CANONICAL AND MICROCANONICAL CAPTURE ON −C/rⁿ: LIMITS AND SCALING

1. Model and conventions

A capture coefficient k measures how often two gas particles fall together under their mutual attraction. Classical variational transition-state theory bounds k from above by the inward flux through a dividing sphere that every captured pair has to cross, and then chooses the radius that makes this flux smallest. Canonical variational theory (CVT) chooses one radius for each temperature. Microcanonical theory chooses one for each collision energy.

Take two structureless, distinguishable particles of reduced mass μ in a dilute gas with a Maxwell distribution at temperature T. At separation r their potential energy is

V(r) = −C/rⁿ, with C > 0 and n > 2.

The case n = 6 describes dispersion attraction, and n = 4 an ion attracting an induced dipole. Capture means first arrival at a contact radius a, where the pair is removed. With number densities N₁ and N₂ there are kN₁N₂ captures per unit volume and time.

Motion is classical in Sections 2 to 5, and Sections 2 to 4 take a → 0. Boltzmann's constant is k_B, and two abbreviations recur:

s = 2/n, δ = 1 − s.

Both lie between 0 and 1.

2. Dimensional analysis

The inputs C (energy × lengthⁿ), k_BT and μ form no dimensionless group. They supply one length and one speed, which we take as

ℓ = (C/k_BT)^(1/n), v̄ = (8k_BT/πμ)^(1/2).

Here ℓ is the separation at which the attraction equals k_BT, and v̄ is the mean relative speed. Since k is a volume per time, either theory must give

k = πℓ² v̄ f(n) ∝ C^(2/n) μ^(−1/2) T^(1/2 − 2/n). (1)

The coefficient falls with temperature for n < 4, is constant for n = 4 and rises for n > 4. For n = 6 it scales as C^(1/3) μ^(−1/2) T^(1/6).

The two theories can differ in the pure number f(n) and in nothing else. Their ratio is therefore independent of temperature, mass and strength of attraction as long as a → 0.

3. The two optimisations

Flux through a sphere. A pair with energy E and angular momentum J has radial kinetic energy E + C/rⁿ − J²/(2μr²). At radius r the accessible states are those with J² ≤ 2μr²(E + C/rⁿ).

By Liouville's theorem the flux per interval of E and J² is the same at every accessible radius. Far away J² = 2μEb², where b is the impact parameter. The inward flux through the sphere thus corresponds to the cross-section

σ(E, r) = πr² [1 + C/(E rⁿ)]. (2)

With x = E/k_BT, a cross-section becomes a rate coefficient through the Maxwell average

k = v̄ ∫₀^∞ σ x e^(−x) dx. (3)

Canonical choice. CVT fills the sphere with a Boltzmann distribution, which includes all energies down to V(r). With w = C/(rⁿk_BT), the lower limit of the average becomes −w:

k(r) = πr² v̄ ∫ (x + w) e^(−x) dx = πr² v̄ e^w, with x from −w to ∞.

The slope d ln k/d ln r = 2 − nw increases with r and vanishes at w = s. The minimum is therefore

r*ⁿ = nC/(2k_BT),
k_CVT = πr*² v̄ e^(2/n) = πℓ² v̄ (e/s)^s. (4)

Microcanonical choice. Minimising (2) at fixed E > 0 gives

r_Eⁿ = (n − 2)C/(2E), σ(E) = πr_E²/δ. (5)

An incoming trajectory reaches the centre if its radial kinetic energy stays positive, and is stopped otherwise. The condition reads πb² < σ(E, r) for every r. The minimum (5) is thus the capture cross-section of the classical trajectories themselves: the microcanonical bound is attained.

Insert (5) in (3). The integral of x^δ e^(−x) is Γ(1 + δ) = δΓ(δ), so

k_cap = πℓ² v̄ (δ/s)^s Γ(δ). (6)

Dividing (4) by (6) gives

R = k_CVT/k_cap = [ne/(n − 2)]^(2/n) / Γ(1 − 2/n). (7)

Its values are 1.51 for n = 3, 1.32 for n = 4 and 1.18 for n = 6.

Origin of the excess. Keep one sphere for all energies, but count positive energies alone. Then (3) gives πr²v̄(1 + w), whose minimum is v̄ times σ(E) at E = k_BT. This equals k_cap/Γ(1 + δ), and R splits into two factors:

R = [1/Γ(1 + δ)] × [e^s δ^δ]. (8)

The first is the cost of using one radius for all energies. The second is the cost of counting bound states with E < 0, which no incoming pair can occupy. For n = 6 they are 1.108 and 1.065.

4. Small and large exponent

From (8),

ln R = 1 − δ + δ ln δ − ln Γ(1 + δ).

Its slope with respect to δ is ln δ − ψ(1 + δ), where ψ is the derivative of ln Γ. By the mean value theorem, ln δ = ln Γ(1 + δ) − ln Γ(δ) equals ψ at a point between δ and 1 + δ. Since ψ increases, the slope is negative, and R falls steadily as n grows.

Both ends follow from the series ln Γ(1 + z) = −γ_E z + π²z²/12 + O(z³), where γ_E is Euler's constant.

Steep potential, n → ∞. Write (7) as ln R = s − s ln(1 − s) − ln Γ(1 − s) and expand:

ln R = (1 − γ_E)s + (1 − π²/12)s² + O(s³). (9)

The leading excess is R − 1 ≈ 0.846/n. In this limit r_E ∝ E^(−1/n) ceases to depend on energy, and the depth of the potential at the canonical sphere, s k_BT, goes to zero. Both factors in (8) tend to 1. For n = 6 the two terms of (9) give R ≈ 1.174, against 1.180 from (7).

Soft potential, n → 2. Now δ is small:

ln R = 1 + δ ln δ − (1 − γ_E)δ − π²δ²/12 + O(δ³). (10)

The ratio tends to e. The first factor in (8) again tends to 1, so the limiting excess comes from the bound states. Together with the sign of the slope, the two limits prove

1 < R < e for every n > 2.

Define the crossover as the exponent at which the truncated series (9) and (10) meet. It lies at n = 3.6, where both give R ≈ 1.34 and (7) gives 1.37.

The truncated series (9) and (10) approximate the ratio (7) from opposite ends, and the figure shows all three as functions of n for a → 0. The exact ratio falls steeply from e at n → 2 and then flattens, passing through 1.32 at n = 4 and 1.18 at n = 6. Both series lie below it, with (10) the closer to the left of the crossover at n = 3.6 and (9) the closer to the right.

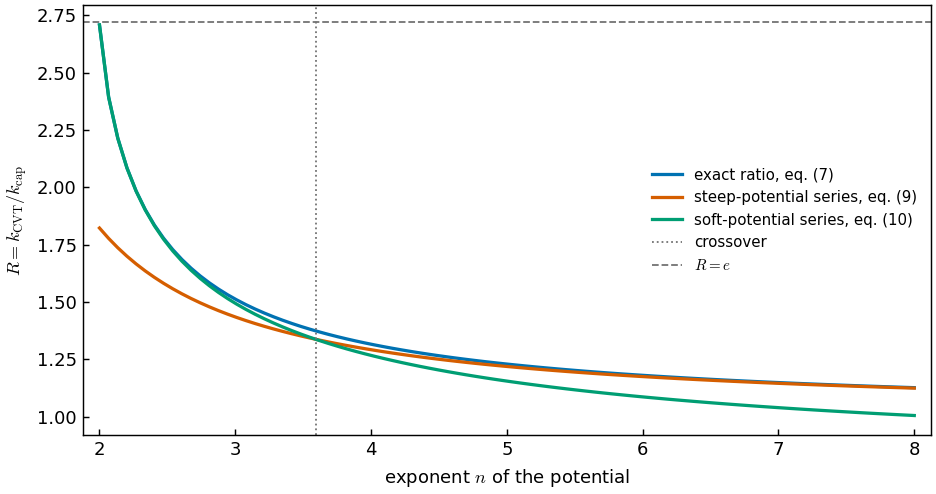

5. Finite contact radius: cold and hot gas

A contact radius a > 0 introduces the energy ε = C/aⁿ and one dimensionless group,

y = ε/k_BT.

Low temperature, strong attraction and a small core all mean large y. Dividing spheres must now have r ≥ a. The trajectory argument of Section 3 holds unchanged over this range of r, so the microcanonical minimum still gives the capture coefficient.

Measure rates by K = k/(πa²v̄). The canonical radius reaches a at y = s and stays there for smaller y:

K_CVT = (ey/s)^s for y ≥ s,
K_CVT = e^y for y ≤ s. (11)

The microcanonical radius reaches a at x = x_a = δy/s. Use (5) below this energy and σ = πa²(1 + ε/E) above it. Then (3) gives

K_cap = x_a^s γ(1 + δ, x_a)/δ + (1 + x_a + y) e^(−x_a), (12)

where γ(p, z) is the lower incomplete gamma function. In the same units the point-contact result (6) is K₀ = x_a^s Γ(δ).

To expand (12), introduce the difference between its two integrands, without their common factor e^(−x):

g(x) = x + y − x_a^s x^δ/δ.

Both g and g′ vanish at x_a, and g″ = s x_a^s/x^(1+s) is positive.

Cold gas, y → ∞. The difference K_cap − K₀ is the integral of g e^(−x) from x_a to ∞. On this range g ≤ s(x − x_a)²/(2x_a), and this parabola is the leading Taylor term of g. Integration gives

0 < K_cap/K₀ − 1 < η, with η = s e^(−x_a)/[Γ(δ) x_a^(1+s)]. (13)

The correction approaches η as x_a grows. Because K_CVT is unaffected by the core for y ≥ s, the ratio R_a = K_CVT/K_cap becomes R/(1 + η) to leading order. The core enters through an exponentially small term.

Hot gas, y → 0. Here K_cap equals 1 + y minus the integral of g e^(−x) from 0 to x_a. To leading order e^(−x) = 1 on this short range, and the integral of g is s x_a²/[2(2 − s)]. Hence

K_cap = 1 + y − δ²y²/[2s(2 − s)] + O(y³).

The term linear in y matches that of K_CVT = e^y and cancels in the ratio:

R_a = 1 + n²y²/[8(n − 1)] + O(y³). (14)

Both theories approach the hard-sphere coefficient πa²v̄, which scales as T^(1/2). For n = 6 the excess is (9/10)y². Of this, y²/2 comes from bound states and 2y²/5 from the fixed radius.

Crossover. The canonical sphere meets the core at

T_a = nε/(2k_B),

which is 3ε/k_B for n = 6. For that exponent, (11) and (12) compare with the limiting forms as follows.

k_BT/ε | R_a | limiting form
1/2 | 1.1791 | 1.1790 (cold)
1 | 1.1696 | 1.1644 (cold)
3 | 1.0782 | 1.1000 (hot)
10 | 1.0082 | 1.0090 (hot)

The excess R_a − 1 has dropped to half of its cold value at k_BT = 2.76 ε.

6. The quantum scale for n = 6

Planck's constant adds a length, an energy and a second dimensionless group:

Λ = (2μC/ħ²)^(1/4), E_q = ħ²/(2μΛ²), τ = k_BT/E_q.

Since E_q ∝ μ^(−3/2) C^(−1/2), heavy particles and strong attraction both mean large τ.

Large τ. By (5), the largest captured angular momentum obeys

(J_max/ħ)² = (3/2) 2^(1/3) (E/E_q)^(2/3).

The classical premise of a continuous J therefore requires τ ≫ 1. In the new units (6) reads

k_cap = 2√π 2^(1/3) Γ(2/3) τ^(1/6) ħΛ/μ = 6.05 τ^(1/6) ħΛ/μ. (15)

Small τ. By the Wigner threshold law, partial wave j contributes to k in proportion to E^j, so the wave j = 0 fixes k through order √τ. Take a ≪ Λ, and represent capture by a purely inward wave at small r, with time factor e^(−iEt/ħ).

At zero energy the radial equation is u″ + (Λ⁴/r⁶)u = 0. Its inward solution is √r times the Hankel function of the first kind of order 1/4. In terms of Bessel functions J_ν,

u ∝ √r [J_(−1/4)(z) − e^(−iπ/4) J_(1/4)(z)], z = Λ²/(2r²).

At large r, use J_ν(z) ≈ (z/2)^ν/Γ(1 + ν). This gives u ∝ r − A, with the complex scattering length

A = ā(1 − i), ā = ΛΓ(3/4)/[2√2 Γ(5/4)] = 0.478 Λ.

At small wavenumber κ the scattering matrix element is S = (1 − iκA)/(1 + iκA). The absorbed fraction is

1 − |S|² = 4κā [1 − 2κā + O(κ²)].

Multiply by π/κ² and by the speed ħκ/μ. The Maxwell average of κ is μv̄/ħ, so

k_q = (4πħā/μ) [1 − 2āμv̄/ħ + O(τ)]
= 6.01 (ħΛ/μ) [1 − 1.08 √τ + O(τ)]. (16)

This tends to a constant that scales as C^(1/4) μ^(−3/4). Both classical coefficients vanish as T^(1/6), so the classical upper bound does not carry over to quantum capture as τ → 0.

Crossover. The leading term of (16) meets (15) at τ = 0.960, which defines T_q = 0.960 E_q/k_B. The constant ratio (7) thus belongs to the window T_q ≪ T ≪ T_a. The width of the window is set by ε/E_q = (Λ/a)⁶.

7. Numbers for two model pairs

Both pairs have n = 6 and two partners of equal mass m, so μ = m/2. The partners are treated as distinguishable.

The sodium model stands for Na + Na dispersion capture, with m = 22.99 amu and an assumed C = 900 eV Å⁶. The silyl model stands for two SiH₃ radicals in a silane plasma, treated as spheres, with m = 31.11 amu and an assumed C = 100 eV Å⁶. Both have an assumed contact radius a = 0.4 nm, and the gas temperature is 300 K. All results below are properties of these models.

Quantity | sodium model | silyl model
v̄ (m/s) | 743 | 639
r* (nm) | 0.686 | 0.476
r_E at E = k_BT (nm) | 0.641 | 0.445
y | 8.50 | 0.944
k_CVT, eq. (4) (cm³/s) | 1.53 × 10⁻⁹ | 6.34 × 10⁻¹⁰
k_cap, eq. (6) (cm³/s) | 1.30 × 10⁻⁹ | 5.38 × 10⁻¹⁰
R_a, eqs. (11), (12) | 1.180 | 1.168
T_a (K) | 7650 | 850
Λ (nm) | 4.72 | 2.94
J_max/ħ at E = k_BT | 93.7 | 75.6
T_q (K) | 9.10 × 10⁻⁴ | 0.00173
k_q as T → 0 (cm³/s) | 1.57 × 10⁻¹⁰ | 7.20 × 10⁻¹¹

For both pairs the temperature lies more than five orders of magnitude above T_q. It also lies below T_a, so r* > a and (4) applies.

The sodium model is deep in the cold regime. By (13), its core raises the capture coefficient by a fraction of at most 2.3 × 10⁻¹⁰, and CVT overestimates capture by the full 18 percent.

The silyl model is closer to its hot crossover. Its core raises the capture coefficient by 1.0 percent, to 5.43 × 10⁻¹⁰ cm³/s. At a partner density N₂ = 10¹² cm⁻³, the mean time to capture, 1/(kN₂), is 0.00184 s, whereas CVT gives 0.00158 s.

Within the window of Section 6, a CVT coefficient computed from (4) for this model is converted to the capture coefficient by dividing it by R, with no change in its temperature exponent. If C is instead adjusted until k_CVT matches a given capture coefficient, then by (1) the fitted C is too small by the factor R^(n/2), which is 1.64 for n = 6.